## Mass and potential from matrix elements between free positive-energy states

### Problem

A spin-1/2 particle of unknown mass $m$ moves, without a vector potential, in the model potential

$$V(r)=-g\,\frac{e^{-\kappa r}}{r},\qquad g=\frac{Ze^2}{4\pi\varepsilon_0},$$

with unknown $Z$ and $\kappa$. A calculation evaluates $V$ between free positive-energy Dirac plane waves of unit probability density and kinetic energy $T$ = 50 keV. Their wave vectors $\mathbf k$ and $\mathbf k'$ enclose an angle $\theta$, and their spin is labelled by the upper spinor. The result is a spin matrix $a+ib\,\boldsymbol\sigma\cdot\mathbf n$, where $\boldsymbol\sigma$ denotes the Pauli matrices and $\mathbf n=\hat{\mathbf k}'\times\hat{\mathbf k}/\sin\theta$. The following rounded data were made for this exercise.

| Datum | Angle | Value |
|---|---|---|
| $a_1$ | $\theta_1$ = 2° | −60.6 eV Å³ |
| $a_2$ | $\theta_2$ = 90° | −87.8 meV Å³ |
| $b_2$ | $\theta_2$ = 90° | −4.10 meV Å³ |

Each datum has an independent relative standard error $\eta$ = 0.5 %, while $T$ and the angles are taken as error-free. Find $m$, $Z$ and $\kappa$ with their errors.

### The projected Hamiltonian

With energies counted from $mc^2$, the Dirac operator is $h_D=h_0+V$, where

$$h_0=\begin{pmatrix}0&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&-2mc^2\end{pmatrix}.$$

For an eigenstate of energy $E$ with upper and lower spinors $\varphi$ and $\chi$, the second row gives $(2mc^2+E-V)\chi=c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi$. The relativistic elimination of small components (RESC) replaces $E-V$ by the classical kinetic energy $E_p-mc^2$, with $E_p=\sqrt{m^2c^4+c^2p^2}$. Then $\chi=X\varphi$, with the energy-independent coupling operator

$$X=\frac{c\,\boldsymbol\sigma\cdot\mathbf p}{E_p+mc^2}.$$

Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$,

$$X^\dagger X=\frac{E_p-mc^2}{E_p+mc^2},\qquad (1+X^\dagger X)^{-1/2}=\sqrt{\frac{E_p+mc^2}{2E_p}}\equiv A_p .$$

The map

$$U=\begin{pmatrix}1\\X\end{pmatrix}A_p$$

therefore satisfies $U^\dagger U=1$. The relations $c\,\boldsymbol\sigma\cdot\mathbf p\,X=E_p-mc^2$ and $c\,\boldsymbol\sigma\cdot\mathbf p-2mc^2X=(E_p-mc^2)X$ give $h_0U=U(E_p-mc^2)$, which proves that $X$ is exact for a free particle. Multiplying out the blocks gives $UU^\dagger=(h_0+mc^2+E_p)/2E_p$, the projector on the free positive-energy states. In that subspace the Dirac operator becomes

$$U^\dagger h_DU=E_p-mc^2+A_p\,(V+X^\dagger VX)\,A_p ,\tag{1}$$

the first-order Douglas–Kroll–Hess (DKH1) operator. The data are matrix elements of its potential term.

On both plane waves $X^\dagger X$ has the value $s=T/(T+2mc^2)$, and $A_p^2=1/(1+s)$. The Fourier transform of $V$ is $-4\pi g/(q^2+\kappa^2)$, with $q=2k\sin(\theta/2)$. Using $(\boldsymbol\sigma\cdot\hat{\mathbf k}')(\boldsymbol\sigma\cdot\hat{\mathbf k})=\cos\theta+i\sin\theta\,\boldsymbol\sigma\cdot\mathbf n$ in (1) yields

$$a=-\frac{4\pi g}{q^2+\kappa^2}\,\frac{1+s\cos\theta}{1+s},\qquad b=-\frac{4\pi g}{q^2+\kappa^2}\,\frac{s\sin\theta}{1+s}.\tag{2}$$

### Inversion

The potential cancels from $b/a$, and at a right angle this ratio equals $s$. Hence

$$s=\frac{b_2}{a_2},\qquad mc^2=\frac{T(1-s)}{2s},\qquad k=\frac{T}{\hbar c\sqrt s},$$

where the last form follows from $(\hbar ck)^2=T(T+2mc^2)$. The data give $s$ = 0.0467 and $k$ = 117 Å⁻¹. With $s$ known, define

$$w_i=-\frac{1+s\cos\theta_i}{(1+s)\,a_i},\qquad i=1,2.$$

Equation (2) becomes the linear relation

$$4\pi g\,w_i=q_i^2+\kappa^2,\tag{3}$$

with the solution

$$4\pi g=\frac{q_2^2-q_1^2}{w_2-w_1},\qquad \kappa^2=\frac{w_1q_2^2-w_2q_1^2}{w_2-w_1}.$$

It has positive $m$, $g$ and $\kappa^2$ if $0<s<1$, $w_1>0$ and $1<w_2/w_1<q_2^2/q_1^2$. The data meet these conditions.

The plot below shows $|a|$ and $|b|$ from (2) against $\theta$ for this solution at $T$ = 50 keV, together with the three data and the unscreened $|a|$ obtained by setting $\kappa=0$. Screening flattens $|a|$ below $\theta$ = 2.4°, where $q=\kappa$, so $a_1$ is sensitive to $\kappa$, whereas $a_2$ lies practically on the unscreened curve. The vertical gap between the two data at the right angle fixes $s$ and hence the mass.

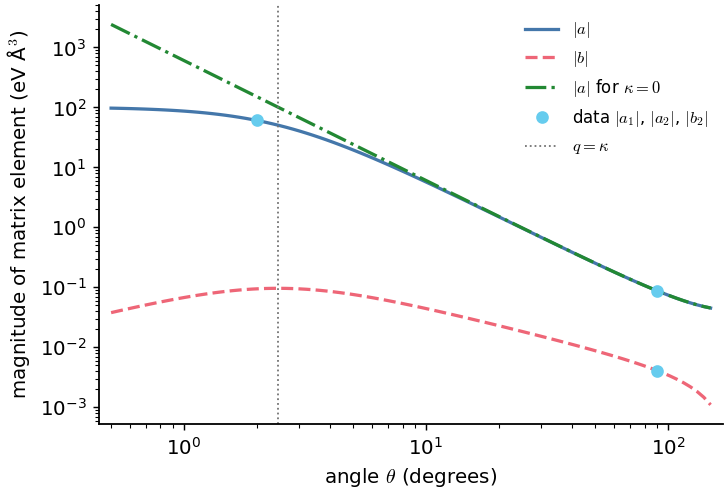

### Propagation of errors

Let $\epsilon_1,\epsilon_2,\epsilon_3$ be relative changes of $a_1,a_2,b_2$, kept to first order. Then $\delta\ln s=\epsilon_3-\epsilon_2$, and

$$\delta\ln m=-\frac{\epsilon_3-\epsilon_2}{1-s},\qquad \delta\ln q_i^2=-\delta\ln s,\qquad \delta\ln w_i=-\epsilon_i-u_i\,\delta\ln s,$$

with

$$u_i=\frac{s(1-\cos\theta_i)}{(1+s)(1+s\cos\theta_i)}.$$

Put $f_i=q_i^2/(q_i^2+\kappa^2)$; here $f_1$ = 0.401 and $f_2$ = 0.999. The logarithmic differential of (3) is

$$\delta\ln Z-2(1-f_i)\,\delta\ln\kappa=y_i,\qquad y_i\equiv\epsilon_i+(u_i-f_i)(\epsilon_3-\epsilon_2).$$

Solving these two equations gives

$$\delta\ln\kappa=\frac{y_2-y_1}{2(f_2-f_1)},\qquad \delta\ln Z=\frac{(1-f_1)\,y_2-(1-f_2)\,y_1}{f_2-f_1}.$$

Each parameter $P$ thus obeys $\delta\ln P=\sum_jJ_{Pj}\epsilon_j$. For independent errors its relative standard error is $\eta\,(\sum_jJ_{Pj}^2)^{1/2}$.

| $P$ | $J_{P1}$ | $J_{P2}$ | $J_{P3}$ | Inferred value |
|---|---|---|---|---|
| $mc^2$ | 0 | 1.049 | -1.049 | (510 ± 4) keV |
| $Z$ | -0.002 | 1.957 | -0.955 | 13.98 ± 0.15 |
| $\kappa$ | -0.836 | 1.299 | -0.463 | (5.00 ± 0.04) Å⁻¹ |

The rows sum to 0, 1 and 0, so a common normalisation error passes into $Z$ and leaves $m$ and $\kappa$ unchanged. Because $s$ fixes both the mass and the momentum scale, the errors of $m$ and $Z$ are correlated. Their correlation coefficient, the normalised scalar product of the two rows, is 0.95.

The data were generated from (2) with the electron rest energy, 511 keV, and the assumed model parameters $Z$ = 14 and $\kappa$ = 5 Å⁻¹. All three are recovered within one standard error. Replacing $A_p(V+X^\dagger VX)A_p$ by the bare $V$ at the same $k$ amounts to setting $w_i=-1/a_i$. This lowers the inferred $Z$ to 13.35, a shift of 4.1 standard errors.